# Band bending and the effective energy of a stacking fault

A single Shockley fault in a forward-biased 4H-SiC diode is modelled here as a planar quantum well that collects electrons. Filling the well lowers the fault's effective energy per area, $\gamma_\text{eff}$, below its empty value $\gamma_0$. With applied stress, line tension and lattice friction left out, the outward force per length on the bounding partial dislocation is $-\gamma_\text{eff}$, so the fault expands when $\gamma_\text{eff}<0$. The assumption examined is that the captured electrons do not bend the bands.

## The flat-band result

Two premises hold throughout:

- The fault adds one parabolic electron subband with edge $E_1$ and density of states $D$ per area and energy, spin and valleys included. It binds no holes and has no charge or dipole when empty.
- The temperature $T$ and the electron and hole quasi-Fermi levels, $F$ and $F_p$, are uniform and fixed.

At fixed $F$, the electrons contribute their grand potential per area, $\omega$. With $k$ the Boltzmann constant and $\eta=(F-E_1)/kT$,

$$\omega(\eta)=-kT\int_{E_1}^{\infty}D\ln\left[1+e^{(F-E)/kT}\right]dE=D(kT)^2\,\mathrm{Li}_2(-e^{\eta}), \tag{1}$$

where $\mathrm{Li}_2(x)=-\int_0^x t^{-1}\ln(1-t)\,dt$ is the dilogarithm. For flat bands, $\gamma_\text{eff}=\gamma_0+\omega(\eta)$ with $\omega<0$. For $\eta\gg1$ this becomes $\gamma_0-D(F-E_1)^2/2$. The flat-band sheet density of electrons is

$$n_f=-\frac{\partial\omega}{\partial F}=DkT\ln(1+e^{\eta}). \tag{2}$$

## Where the assumption enters

Inverting Eq. (2) gives the chemical potential at which the well holds a sheet density $n$:

$$\mu(n)=E_1+kT\ln\left(e^{n/DkT}-1\right).$$

Moving that many electrons from the reservoir into the well changes the grand potential by

$$g(n)=\int_0^n[\mu(n')-F]\,dn'.$$

This function has its minimum at $n=n_f$, where $g=\omega(\eta)$.

The flat-band assumption is the use of the same $E_1$ for every electron added. A negatively charged sheet instead raises the electron energy at the fault by an amount $U(n)$, which adds a charging work $W$:

$$\gamma_\text{eff}=\gamma_0+\min_n\,[g(n)+W(n)],\qquad W(n)=\int_0^nU(n')\,dn'. \tag{3}$$

Equation (1) is the case $U=0$.

## Screening of the charged fault

To find $U$, treat the fault as a sheet of zero thickness at $z=0$ in an unbounded medium of permittivity $\varepsilon$. The medium holds a nondegenerate electron-hole plasma with both densities equal to $n_0$ far from the fault. Dopant charge is omitted, which is the premise of high injection.

Let the band edges rise by $kT\,u(z)$, and let the subband shift rigidly by $U=kTu_0$, where $u_0=u(0)$. The electron and hole densities are then $n_0e^{-u}$ and $n_0e^{u}$. With $q$ the elementary charge, Poisson's equation on either side reads

$$\frac{d^2u}{dz^2}=\frac{\sinh u}{\lambda^2},\qquad \lambda=\sqrt{\frac{\varepsilon kT}{2q^2n_0}}.$$

Multiplying by $du/dz$ and integrating inward from the field-free bulk gives $|du/dz|=(2/\lambda)\sinh(u/2)$. Gauss's law, with equal fields on the two sides, then fixes the sheet density:

$$n=8n_0\lambda\sinh\frac{u_0}{2}. \tag{4}$$

In terms of the small-signal capacitance per area of the two screening layers, $C=2\varepsilon/\lambda$,

$$U(n)=2kT\,\operatorname{arsinh}\frac{q^2n}{2CkT}. \tag{5}$$

## The first correction

Expand in powers of $1/C$. Equation (5) gives $U=q^2n/C$, with the next term of third order, so the leading charging work is $W=q^2n^2/2C$. Because $g$ is stationary at $n_f$, the first-order change of the minimum in Eq. (3) is this work evaluated at $n_f$:

$$\boxed{\Delta\gamma_1=\frac{q^2n_f^2}{2C}=\frac{q^2\lambda}{4\varepsilon}\left[DkT\ln(1+e^{\eta})\right]^2} \tag{6}$$

The correction is positive, so it opposes expansion. For $\eta\gg1$ it cancels a fraction $q^2D/C$ of the flat-band energy gain $D(F-E_1)^2/2$.

The next order comes from the change $\delta n$ in filling. Near its minimum, $g=\omega+\delta n^2/2\chi$, with $\chi=\partial n_f/\partial F=D/(1+e^{-\eta})$, while $W$ changes by $q^2n_f\,\delta n/C$. Minimising the sum gives $\delta n=-rn_f$ and a total correction

$$\Delta\gamma=\Delta\gamma_1(1-r+\dots),\qquad r=\frac{q^2\chi}{C}.$$

The expansion thus rests on two conditions: $r\ll1$, and a first-order band shift $u_1=q^2n_f/(CkT)\ll1$.

## The correction at finite bending

When these conditions fail, Eq. (3) can be minimised directly. The minimum lies at the sheet density $n_s$ for which $\mu(n_s)+kTu_0=F$. Combining this with Eq. (4) gives

$$n_s=DkT\ln\left(1+e^{\eta-u_0}\right)=8n_0\lambda\sinh\frac{u_0}{2}. \tag{7}$$

The middle expression falls with $u_0$ and the right one rises from zero without bound, so there is one root.

The well is now filled as a flat-band well would be at Fermi level $F-kTu_0$, so $g(n_s)=\omega(\eta-u_0)-kTu_0n_s$. Integrating $W$ by parts with Eq. (4) gives $W=kTu_0n_s-16n_0\lambda kT[\cosh(u_0/2)-1]$. The terms $kTu_0n_s$ cancel in the sum:

$$\gamma_\text{eff}=\gamma_0+D(kT)^2\,\mathrm{Li}_2\left(-e^{\eta-u_0}\right)-16n_0\lambda kT\left(\cosh\frac{u_0}{2}-1\right). \tag{8}$$

The second term belongs to the shifted well, and the third to the screening plasma and its field.

Equation (3) also bounds the full correction $\Delta\gamma=\gamma_\text{eff}-\gamma_0-\omega(\eta)$. It is positive because $W>0$ for $n>0$. The trial value $n=n_f$, with $\operatorname{arsinh}x\le x$, shows that $\Delta\gamma\le\Delta\gamma_1$. The trial value $n=0$ shows that $\Delta\gamma\le|\omega(\eta)|$, so bending cannot raise $\gamma_\text{eff}$ above $\gamma_0$.

## Size in a model 4H-SiC diode

Take a temperature of 300 K and an injected density $n_0$ of 10¹⁶ cm⁻³. The following parameters are assumed, so the results belong to the model:

| Assumed parameter | Value |
|---|---|
| Subband depth below the conduction edge, $E_c-E_1$ | 0.25 eV |
| In-plane mass $m$, in free-electron masses | 0.4 |
| Valley degeneracy $g_v$ | 2 |
| Relative permittivity | 10 |
| Effective densities of states, $N_c=N_v$ | 2 × 10¹⁹ cm⁻³ |

The compiled band gap $E_g$ of 3.26 eV (Deguchi 2016) is taken to apply at this temperature. The injection level then corresponds to a splitting $F-F_p=E_g+kT\ln(n_0^2/N_cN_v)$ of 2.87 eV.

**Flat bands.** The density of states $D=g_vm/\pi\hbar^2$ is 3.34 × 10¹⁴ eV⁻¹ cm⁻². With $F=E_c+kT\ln(n_0/N_c)$, the Fermi level lies 53.5 meV above $E_1$. The well holds 1.89 × 10¹³ electrons per cm², and the energy gain $\gamma_0-\gamma_\text{eff}$ is 1.31 mJ/m².

**First correction.** The screening length $\lambda$ is 26.7 nm, and Eq. (6) gives 69.2 mJ/m². This is 53 times the gain it corrects and so exceeds the bound $|\omega|$. The expansion parameters, $r$ = 71.8 and $u_1$ = 177, are both far above one. In this setting Eq. (6) is an upper bound, and the size of the correction must come from Eqs. (7) and (8).

**Finite bending.** Equation (7) gives $u_0$ = 4.28, a band shift of 111 meV that lifts the subband edge above $F$. The sheet density drops to 8.97 × 10¹¹ cm⁻². The hole density peaks at the fault at 0.036 times $N_v$, consistent with the nondegenerate premise.

Equation (8) gives a gain of 0.0968 mJ/m². The full correction is therefore 1.21 mJ/m², or 93% of the flat-band gain. The plasma term supplies 61% of the remaining gain, so shifting $E_1$ in Eq. (1) without adding that term would miss more than half of it.

Repeating the calculation at other injection levels gives:

| $n_0$ (cm⁻³) | Band shift (meV) | Flat-band gain (mJ/m²) | Gain with bending (mJ/m²) |
|---|---|---|---|
| 10¹⁵ | 91.8 | 0.241 | 0.0195 |
| 3 × 10¹⁵ | 101 | 0.586 | 0.0421 |
| 10¹⁶ | 111 | 1.31 | 0.0968 |
| 3 × 10¹⁶ | 119 | 2.37 | 0.205 |

In every row, less than a tenth of the flat-band gain survives.

## Consequence for the expansion threshold

Raising $n_0$ raises both $F$ and $C$, which lowers both $g$ and $W$, so $\gamma_\text{eff}$ falls with injection. Since $\Delta\gamma>0$, it reaches zero at a higher density than Eq. (1) predicts. Within these premises the flat-band threshold density is a lower bound on the threshold with bending.

The threshold is the density at which the gain $\gamma_0-\gamma_\text{eff}$ reaches $\gamma_0$, so it can be read from a plot of the gain against $n_0$, drawn here from Eqs. (1) and (8) at 300 K with the assumed parameters held fixed. Both gains rise with injection, but the one with bending stays far below the flat-band one. The horizontal line marks an example fault with $\gamma_0$ = 0.0968 mJ/m², which reaches its threshold at 10¹⁶ cm⁻³ with bending, more than an order of magnitude above the density at which the flat-band curve crosses the line.

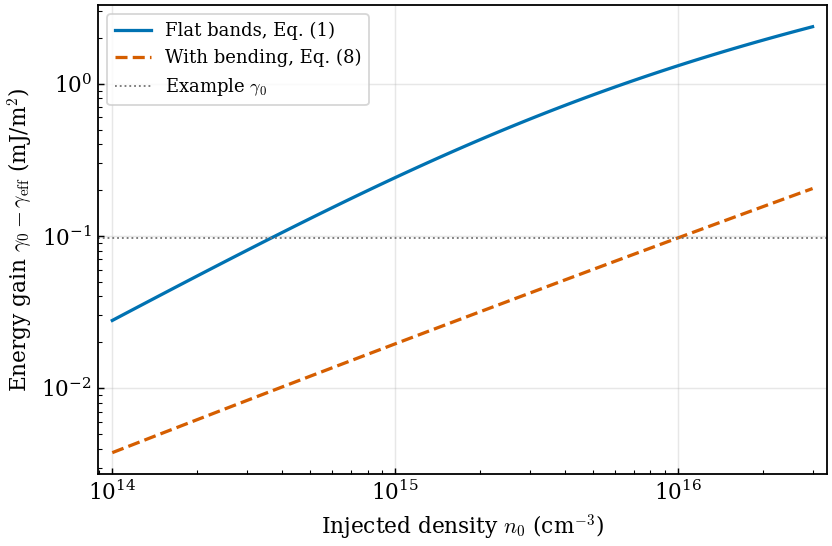

At 10¹⁶ cm⁻³, a model fault with $\gamma_0$ between 0.0968 and 1.31 mJ/m² is driven to expand according to the flat-band formula, but is driven to shrink once its own charge is included.